# Electron affinity of H and bond energy of H₂ from two ion cycles

## Statement

Let $D_0$ be the bond dissociation energy of H₂, $I_{\mathrm H}$ and $I_{\mathrm{H_2}}$ the adiabatic ionisation energies of H and H₂, and $E_{\mathrm A}$ the electron affinity of H. All are molar energy differences between ground levels of isolated species. The affinity is the energy of H plus a free electron at rest minus that of H⁻, so it is positive when H⁻ is bound.

The acidity enthalpy $A_T$ of H₂ and the proton affinity $P_T$ of H are the enthalpies at temperature $T$ of

$$\mathrm{H_2\to H^+ + H^-},\qquad \mathrm{H_2^+\to H + H^+}.$$

At 0 K they obey

$$A_0=D_0+I_{\mathrm H}-E_{\mathrm A},\qquad P_0=D_0+I_{\mathrm H}-I_{\mathrm{H_2}}. \tag{1}$$

With the enthalpy increment $h_X=H_X(T)-H_X(0)$ of each species,

$$A_T=A_0+h_{\mathrm{H^+}}+h_{\mathrm{H^-}}-h_{\mathrm{H_2}},\qquad P_T=P_0+h_{\mathrm H}+h_{\mathrm{H^+}}-h_{\mathrm{H_2^+}}. \tag{2}$$

The inverse relations are

$$D_0=P_0+I_{\mathrm{H_2}}-I_{\mathrm H},\qquad E_{\mathrm A}=P_0+I_{\mathrm{H_2}}-A_0. \tag{3}$$

For independent errors with standard uncertainties $\sigma_A,\sigma_P,\sigma_I$ in $A_T,P_T,I_{\mathrm{H_2}}$, and with $I_{\mathrm H}$ and the increments held fixed,

$$u^2(D_0)=\sigma_P^2+\sigma_I^2,\qquad u^2(E_{\mathrm A})=\sigma_P^2+\sigma_I^2+\sigma_A^2,\qquad \operatorname{cov}(D_0,E_{\mathrm A})=\sigma_P^2+\sigma_I^2. \tag{4}$$

## Problem

The following values at $T=$ 298.15 K were made for this exercise and rounded as data are. The uncertainties are standard uncertainties of independent errors and include the rounding.

| Quantity | Value | Uncertainty | Unit |
|---|---|---|---|
| $A_T$, acidity enthalpy of H₂ | 1675.0 | 0.6 | kJ/mol |
| $P_T$, proton affinity of H | 259.5 | 0.8 | kJ/mol |
| $I_{\mathrm{H_2}}$, per molecule | 15.430 | 0.004 | eV |

Find $D_0$ and $E_{\mathrm A}$ with their uncertainties and correlation.

The species are ideal Boltzmann gases. The diatomics are rigid rotors and harmonic oscillators, with ortho and para levels in equilibrium. Their assumed rotational temperatures $\theta$ are 85 K for H₂ and 42 K for H₂⁺; their assumed vibrational temperatures $\phi$ are 6000 K and 3300 K. Electronic excitation and fine and hyperfine splittings are left out of the model.

## Proof of the cycles

Three steps lead from H₂ to the ion pair. At temperature $T$ their enthalpies are

$$\begin{aligned}
\mathrm{H_2\to 2H}:&\quad D_0+2h_{\mathrm H}-h_{\mathrm{H_2}},\\
\mathrm{H\to H^++e^-}:&\quad I_{\mathrm H}+h_{\mathrm{H^+}}+h_{\mathrm e}-h_{\mathrm H},\\
\mathrm{H+e^-\to H^-}:&\quad -E_{\mathrm A}+h_{\mathrm{H^-}}-h_{\mathrm H}-h_{\mathrm e}.
\end{aligned}$$

Enthalpy is a state function, so their sum is $A_T$. Both $h_{\mathrm H}$ and $h_{\mathrm e}$ cancel, which gives the first relation in (2). The result is therefore the same for every convention that assigns one value of $h_{\mathrm e}$ to both electron steps.

For the proton affinity, the third step is replaced by

$$\mathrm{H_2^++e^-\to H_2}:\quad -I_{\mathrm{H_2}}+h_{\mathrm{H_2}}-h_{\mathrm{H_2^+}}-h_{\mathrm e}.$$

The sum is now the second relation in (2). At 0 K all increments vanish, and (1) follows. Adding $I_{\mathrm{H_2}}-I_{\mathrm H}$ to $P_0$ isolates $D_0$; inserting this in the expression for $A_0$ isolates $E_{\mathrm A}$. This proves (3), in which $I_{\mathrm H}$ has dropped out of the affinity.

## Enthalpy increments

A monatomic ideal gas has $h=\tfrac52RT$, which applies to H, H⁺ and H⁻. For a diatomic, put $x=\theta/T$ and $\varepsilon_N=N(N+1)$, where $N$ is the rotational quantum number. Both H₂ and H₂⁺ have a $\Sigma_g^+$ electronic ground state. Antisymmetry under exchange of the protons gives nuclear spin weight 1 to even $N$ and 3 to odd $N$:

$$z(x)=\sum_{N=0}^{\infty}\left[2-(-1)^N\right](2N+1)e^{-x\varepsilon_N}.$$

The mean of $\varepsilon_N$ is $\langle\varepsilon\rangle=-d\ln z/dx$. Energies are counted from the level $N=0$, $v=0$, so zero-point energy remains in $D_0$ and the ionisation energies. Hence

$$h=\tfrac52RT+R\theta\langle\varepsilon\rangle+\frac{R\phi}{e^{\phi/T}-1}. \tag{5}$$

With the sums carried to $N=24$, (5) gives $h_{\mathrm{H_2}}=$ 8.454 kJ/mol and $h_{\mathrm{H_2^+}}=$ 8.559 kJ/mol.

## Solution for the parameters

Removing the increments from the data by (2) gives

$$A_0=A_T-5RT+h_{\mathrm{H_2}},\qquad P_0=P_T-5RT+h_{\mathrm{H_2^+}}.$$

The values are $A_0=$ 1671.06 kJ/mol and $P_0=$ 255.66 kJ/mol.

For $I_{\mathrm H}$ the model is a nonrelativistic electron bound to a point proton. With the Hartree energy $E_{\mathrm h}$ and the reduced-mass factor,

$$I_{\mathrm H}=N_{\mathrm A}\frac{E_{\mathrm h}}2\frac{m_{\mathrm p}}{m_{\mathrm p}+m_{\mathrm e}},$$

which is 1312.04 kJ/mol. Multiplication by $N_{\mathrm A}$ also converts the ionisation energy of H₂ to 1488.77 kJ/mol. Equation (3) then yields

- $D_0=$ 432.4 kJ/mol,
- $E_{\mathrm A}=$ 73.4 kJ/mol, or 0.760 eV per atom.

Since the three atomic increments are equal, the affinity can also be written directly in terms of the data:

$$E_{\mathrm A}=P_T+I_{\mathrm{H_2}}-A_T+h_{\mathrm{H_2^+}}-h_{\mathrm{H_2}}. \tag{6}$$

The thermal correction to the affinity is thus 0.106 kJ/mol.

Temperature $T$ is varied in the plot of this correction, $h_{\mathrm{H_2^+}}-h_{\mathrm{H_2}}$, with $\theta$ held at 85 K for H₂ and 42 K for H₂⁺, and $\phi$ at 6000 K and 3300 K. The correction is positive at low temperature, turns negative, and is positive again at the temperature of the data.

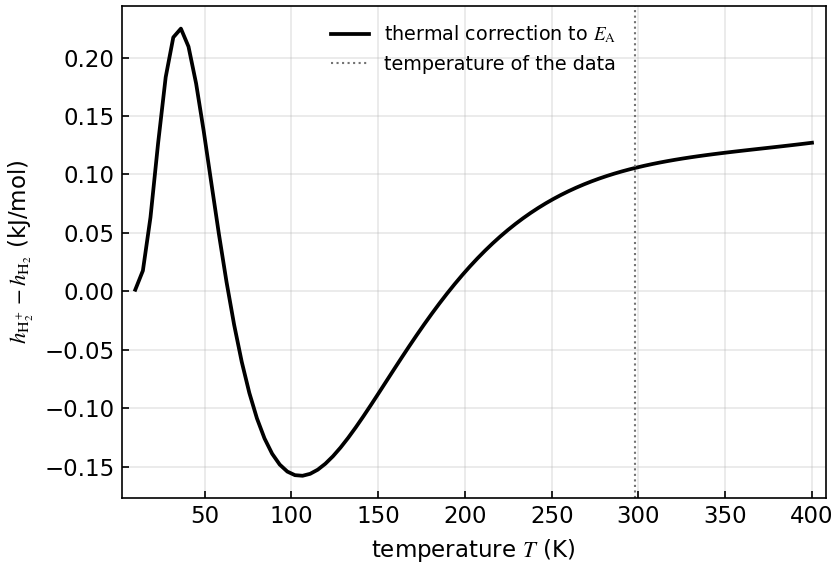

## How the errors carry through

Small data errors obey, by (2) and (3),

$$\delta D_0=\delta P_T+\delta I_{\mathrm{H_2}},\qquad
\delta E_{\mathrm A}=\delta P_T+\delta I_{\mathrm{H_2}}-\delta A_T.$$

Squaring and averaging removes the cross terms between independent errors and gives the variances in (4). The average of the product $\delta D_0\,\delta E_{\mathrm A}$ gives the covariance. With $\sigma_I$ converted to a molar energy,

- $u(D_0)=$ 0.89 kJ/mol,
- $u(E_{\mathrm A})=$ 1.07 kJ/mol, or 0.011 eV per atom,
- the correlation coefficient is $u(D_0)/u(E_{\mathrm A})=$ 0.83.

The correlation matters for $D_0-E_{\mathrm A}=A_0-I_{\mathrm H}$. Subtracting the two error equations leaves $\delta A_T$, so the difference is 359.0 kJ/mol with uncertainty $\sigma_A=$ 0.6 kJ/mol. Treating the two inferred parameters as independent would instead give 1.39 kJ/mol.

An error in an assumed rotational temperature enters through (5). Because $d\langle\varepsilon\rangle/dx=-\operatorname{var}(\varepsilon)$,

$$c\equiv\frac{\partial h}{\partial\theta}=R\left[\langle\varepsilon\rangle-x\operatorname{var}(\varepsilon)\right].$$

By (3) and (6), the resulting shifts are

$$\delta D_0=c_{\mathrm{H_2^+}}\delta\theta_{\mathrm{H_2^+}},\qquad
\delta E_{\mathrm A}=c_{\mathrm{H_2^+}}\delta\theta_{\mathrm{H_2^+}}-c_{\mathrm{H_2}}\delta\theta_{\mathrm{H_2}}.$$

For independent errors with an assumed standard uncertainty of 2 K in each $\theta$, the contributions are 5.7 J/mol to $u(D_0)$ and 6.3 J/mol to $u(E_{\mathrm A})$. Each is less than one fiftieth of the corresponding data uncertainty.